ARRAY SHAPE FOR MINIMUM WORD-LINE PLUS BIT-LINE DELAY
Solution key

QUESTION

An embedded NOR flash block holds M cells in N columns, hence M/N rows. Each word line runs along a row and each bit line along a column. One cell adds resistance r_w and capacitance c_w to its word line and capacitance c_b to its bit line. A selected cell draws the constant current I, and the sense amplifier needs a bit-line swing ΔV.

(a) Derive the number of columns that minimises the sum of the two delays, and the minimum delay, from a chain of discrete cells and differential calculus. [10 marks]
(b) Derive both results again from a continuous line and an inequality, without differentiating the delay with respect to N. [10 marks]
(c) State what each route assumes. [6 marks]
(d) The same block receives silicided word lines of tenfold lower resistance. Find the new shape and delay, and compare them with the delay at the old shape. [6 marks]
(e) N must be a power of two. Choose N before and after the change. [5 marks]
(f) Replace the mean word-line delay by the time at which the far end reaches half the driver voltage. Find what changes. [3 marks]

CONVENTIONS

The word-line driver has no resistance and steps from zero to its full voltage at t = 0. Word-line voltages u are fractions of that voltage, so the driver stands at u = 1 and the line starts at u = 0.

The word-line delay D is the mean delay (Elmore delay) of the far end:

D = ∫₀^∞ (1 − u_end) dt.

The farthest cell is taken to be off until t = D and to carry the full current I afterwards. The bit-line delay t_b is the time from then until the bit line has moved by ΔV. The quantity to be minimised is T = D + t_b.

Two abbreviations are used, both with the dimension of time:

a = r_w c_w,  B = c_b ΔV M/I.

N is treated as a positive real number in parts (a) to (d), and the subscript m marks the minimum.

(a) FIRST ROUTE: DISCRETE CELLS AND DIFFERENTIATION

Step 1. Word-line delay.
Number the cells j = 1 to N from the driver. Let the capacitance of each cell sit at the middle of its piece of line, so that half of r_w lies before it and half behind it. The resistance between the driver and capacitance j is then (j − ½) r_w.

The current that charges capacitance j is c_w du_j/dt in units of the driver voltage. On its way it crosses the resistance (j − ½) r_w, and all of that resistance also lies on the path from the driver to cell N. The voltage drop between driver and cell N is the sum over all these currents:

1 − u_N = Σ_j (j − ½) r_w c_w du_j/dt.

The half piece behind cell N carries no current, so u_end = u_N. Integrate over time. Every u_j rises from 0 to 1, because in the final state no current flows and no voltage drops along the line. Each integral of du_j/dt therefore equals 1, and

D = a Σ_j (j − ½) = a [N(N + 1)/2 − N/2] = a N²/2.

The factor ½ arises because the average charge crosses half of the line's resistance.

Step 2. Bit-line delay.
The bit line joins M/N cells and has the capacitance c_b M/N. To move it by ΔV, the cell must carry the charge c_b (M/N) ΔV. At constant current this takes

t_b = c_b ΔV M/(I N) = B/N.

Step 3. Minimum.
The total delay is

T(N) = a N²/2 + B/N.

Its derivative is

dT/dN = a N − B/N² = (a/N²)(N³ − B/a).

The factor a/N² is positive. The derivative is therefore negative for N³ < B/a and positive for N³ > B/a. T falls up to the zero of the bracket and rises beyond it, so this zero is the one minimum on the whole range N > 0:

N_m³ = B/a = M c_b ΔV/(I r_w c_w).

Step 4. Minimum delay.
The condition gives B = a N_m³. The bit-line delay at the minimum is then B/N_m = a N_m², while the word-line delay is a N_m²/2. Their sum is

T_m = (3/2) a N_m² = (3/2) r_w c_w N_m².

At the optimum, one third of the delay belongs to the word line and two thirds to the bit line.

Marks: 4 for step 1, 1 for step 2, 3 for step 3 including the proof that the point is a minimum, 2 for step 4.

(b) SECOND ROUTE: CONTINUOUS LINE AND INEQUALITY OF MEANS

Step 1. Word-line delay.
Let x be the position along the word line, counted in cells, with the driver at x = 0 and the open end at x = N. Resistance and capacitance are spread evenly. Ohm's law gives the current i = −(1/r_w) ∂u/∂x, and conservation of charge gives ∂i/∂x = −c_w ∂u/∂t. Together they yield the diffusion equation

∂²u/∂x² = a ∂u/∂t.

Take the Laplace transform U(x, s) = ∫₀^∞ e^(−st) u dt with s > 0. The line starts at u = 0, so

d²U/dx² = s a U,  U(0, s) = 1/s,  dU/dx = 0 at x = N.

With q = √(s a), the solution is

U(x, s) = cosh[q(N − x)] / [s cosh(qN)].

Each differentiation with respect to x brings out a factor of magnitude q, so the second derivative returns q²U. At x = 0 the quotient of the hyperbolic cosines is 1. At x = N the first derivative contains sinh 0 = 0. All three conditions are met.

The transform of 1 − u at the far end is

1/s − U(N, s) = [1 − 1/cosh(qN)]/s.

For small qN the expansion 1/cosh(qN) = 1 − q²N²/2 + … applies, with q² = s a. The voltage never exceeds that of the driver, so 1 − u is not negative. The transform therefore tends to the plain time integral as s → 0, by monotone convergence:

D = lim_(s→0) [1 − 1/cosh(qN)]/s = a N²/2.

Step 2. Bit-line delay.
Restart the clock when the cell turns on. The constant current has the transform I/s, and the bit line has the impedance 1/(sC) with C = c_b M/N. The transform of the voltage drop is I/(s²C), which belongs to the linear ramp I t/C. The ramp reaches ΔV at

t_b = C ΔV/I = B/N.

Step 3. Lower bound on the sum.
Write the bit-line delay as two equal halves:

T = a N²/2 + B/(2N) + B/(2N).

All three terms are positive. The inequality of arithmetic and geometric means states that the sum of three positive numbers is at least three times the cube root of their product, with equality if and only if the three numbers are equal. The product here is

(a N²/2) · [B/(2N)]² = a B²/8.

N has cancelled. This is the reason for splitting the bit-line term into two halves: the square of 1/N compensates N². Hence, for every N > 0,

T ≥ 3 (a B²/8)^(1/3) = (3/2)(a B²)^(1/3).

Step 4. Shape at which the bound is reached.
Equality requires a N²/2 = B/(2N), which gives

N_m³ = B/a = M c_b ΔV/(I r_w c_w).

Each of the three terms then equals a N_m²/2, and their sum is

T_m = (3/2) a N_m² = (3/2) r_w c_w N_m².

Inserting N_m = (B/a)^(1/3) turns this into (3/2)(a B²)^(1/3), which is the bound of step 3. Both routes give the same shape and the same delay.

Marks: 4 for step 1, 1 for step 2, 3 for step 3, 2 for step 4.

(c) WHAT EACH ROUTE ASSUMES

Both routes share these premises:

1. The driver is an ideal voltage step without resistance.
2. r_w, c_w, c_b, I and ΔV are the same for all cells and do not depend on N.
3. The bit line has capacitance but no resistance, and the selected cell alone draws current from it.
4. The delays are added, with the word-line delay defined as the mean delay of the far end.
5. M is fixed, and N may take every positive real value. The result describes a block if 1 ≤ N_m ≤ M.

The first route further assumes separate capacitances at the middle of each cell's piece of line. For a whole number of cells, the sum a N²/2 then follows without a continuum limit. The minimisation assumes that T can be differentiated with respect to N, and it uses the sign of the derivative on both sides of the zero.

The second route further assumes that resistance and capacitance are spread continuously along the line. The minimisation assumes that both delays are positive and that their powers of N are 2 and −1. It needs no derivative with respect to N, and the bound holds at once for all N > 0.

The position of the capacitance within the cell can be tested. If it sits at the far end of each piece, the resistance up to cell j is j r_w and D becomes a N(N + 1)/2. Setting the derivative of the new total to zero gives

N²(N + ½) = B/a = N_m³.

The left side lies between N³ and (N + ½)³. Therefore N < N_m < N + ½, and the optimum moves by less than half a column.

Premise 1 can be tested in the same way. A driver resistance R_d is crossed by the charge of all N cells and adds R_d c_w N to D. The condition for the minimum becomes a N + R_d c_w = B/N². The left side is now larger at every N, and the right side falls with N, so the optimum moves to fewer columns.

Marks: 2 for the shared premises, 2 for each route's own premises.

(d) SILICIDED WORD LINES

The silicide changes r_w to r_w/10. The block is otherwise the same, so M, c_w, c_b, I and ΔV keep their values. Thus a becomes a/10 and B stays. Let subscript 0 denote the optimum before the change and subscript 1 the optimum after it. From N_m³ = B/a and T_m = (3/2)(a B²)^(1/3),

N₁/N₀ = 10^(1/3) = 2.154,
T₁/T₀ = 10^(−1/3) = 0.4642.

The word lines become longer and the bit lines shorter, both by the factor 10^(1/3).

If the old shape N₀ is kept, the word-line share falls from 1/3 to 1/30 of T₀, while the bit-line share stays at 2/3. The delay is then

T_fixed/T₀ = 1/30 + 2/3 = 7/10.

At fixed shape the delay stays above two thirds of T₀ however small r_w becomes, because the bit line has not changed. The new shape passes below this limit by shifting part of the gain in the word line to the bit line.

Numbers for a model block. The block has M = 2²⁰ = 1048576 cells. The following parameters are assumed: r_w = 50 Ω per cell before the change, c_w = 0.5 fF per cell, c_b = 0.4 fF per cell, ΔV = 0.1 V and I = 20 µA. The results below belong to this model.

The two characteristic times before the change are

a = 0.0250 ps,  B = 2097 ns.

Optimum before the change:
N₀ = 437.8 columns, M/N₀ = 2395 rows
word line 2.40 ns, bit line 4.79 ns, total 7.19 ns

Silicide at the old shape:
N₀ = 437.8 columns
word line 0.240 ns, bit line 4.79 ns, total 5.03 ns

Silicide at the new optimum:
N₁ = 943.1 columns, M/N₁ = 1112 rows
word line 1.11 ns, bit line 2.22 ns, total 3.34 ns

At the new optimum the word line again takes one third of the total, since this share does not depend on r_w.

The minimum of the total delay moves to more columns and to a lower value when the word lines are silicided. The curves show T against N for the model block before and after the change, together with the bit-line delay B/N common to both cases; M = 1048576, c_w = 0.5 fF, c_b = 0.4 fF, ΔV = 0.1 V and I = 20 µA are held fixed. At the old shape N₀ the silicided block already lies close to the bit-line delay, so a further large gain requires shorter bit lines.

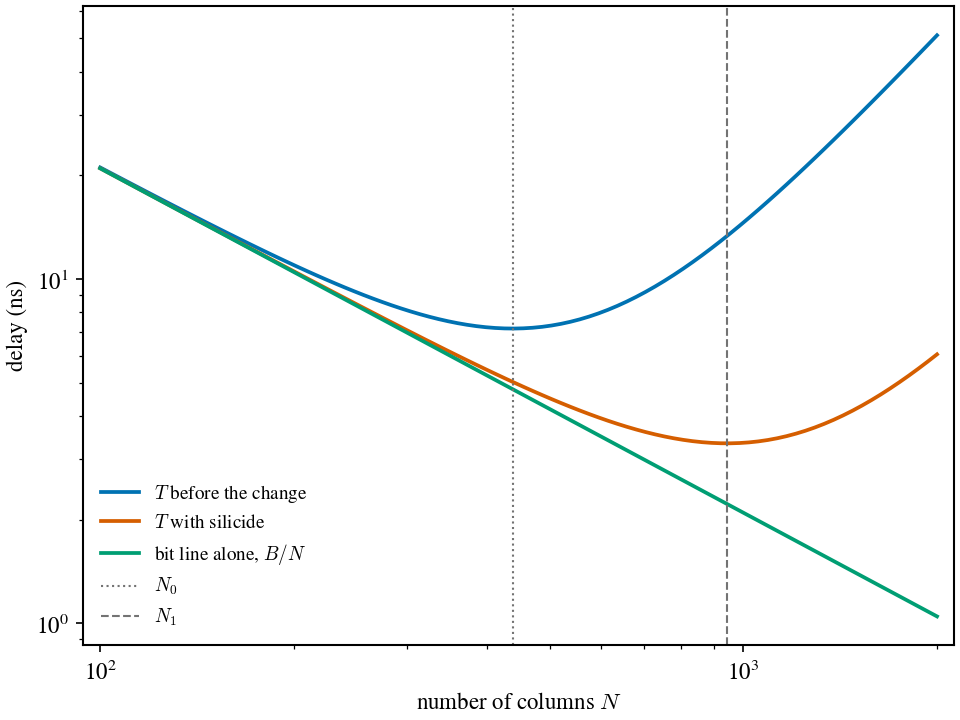

Marks: 2 for the two ratios, 2 for the old shape, 2 for the numbers.

(e) POWERS OF TWO

Let y = N/N_m. With B = a N_m³, the delay relative to its minimum is

T/T_m = (y² + 2/y)/3 = 1 + (y − 1)²(y + 2)/(3y).

The second form shows the excess over the minimum directly: it is zero at y = 1 and positive at every other y > 0.

Doubling N pays as long as T(2N) < T(N). In terms of y this reads

4y² + 1/y < y² + 2/y, hence 3y³ < 1.

The best power of two therefore lies in the interval

3^(−1/3) ≤ N/N_m ≤ 2 · 3^(−1/3),

that is, between 0.6934 and 1.387. The upper end is twice the lower end, so the interval contains at least one power of two. If it contains two, they sit at its ends and have equal delays.

T/T_m falls up to y = 1 and rises beyond it. Its largest value on the interval is therefore at an end, and both ends give

T/T_m = 7/3^(5/3) = 1.122.

The restriction to powers of two thus costs at most 12.2 % of the minimum delay.

Before the change, N = 2⁹ = 512 gives N/N₀ = 1.17, which lies inside the interval. The block has 2¹¹ rows, and its delay is 7.37 ns.

After the change, N = 2¹⁰ = 1024 gives N/N₁ = 1.09, which also lies inside the interval. The block has 2¹⁰ rows, as many as columns, and its delay is 3.36 ns.

The silicide therefore calls for one doubling of the number of columns. With both shapes restricted to powers of two, the delay falls to 0.456 of its former value.

Marks: 3 for the interval, 2 for the two choices.

(f) HALF-VOLTAGE DELAY

Use the continuous line of part (b) and measure position as ξ = x/N and time as θ = t/(a N²). The diffusion equation becomes ∂²u/∂ξ² = ∂u/∂θ, with u = 1 at ξ = 0 and ∂u/∂ξ = 0 at ξ = 1. No parameter is left, so the far end reaches half the driver voltage at a fixed number θ = κ. The word-line delay is then κ a N².

The functions sin(β_n ξ) with β_n = (n + ½)π and n = 0, 1, 2, … satisfy the boundary conditions for 1 − u. Each decays as exp(−β_n² θ), and the initial value 1 has the coefficients 2/β_n. At the far end sin β_n = (−1)ⁿ, so κ solves

½ = Σ_n (−1)ⁿ (2/β_n) exp(−β_n² κ).

Its solution is κ = 0.3787.

Minimising κ a N² + B/N gives 2κ a N = B/N², and hence

N_m³ = B/(2κ a),  T_m = 3κ a N_m².

The mean delay corresponds to κ = ½ and restores the results of parts (a) and (b). Relative to them, the half-voltage convention multiplies the optimal N by (2κ)^(−1/3) = 1.097 and the minimum delay by (2κ)^(1/3) = 0.9116.

The number κ cancels from the ratios of part (d). Under either convention, silicided word lines of tenfold lower resistance change the optimal number of columns by 10^(1/3) and the minimum delay by 10^(−1/3).

Marks: 1 for the scaling, 1 for κ, 1 for the new optimum.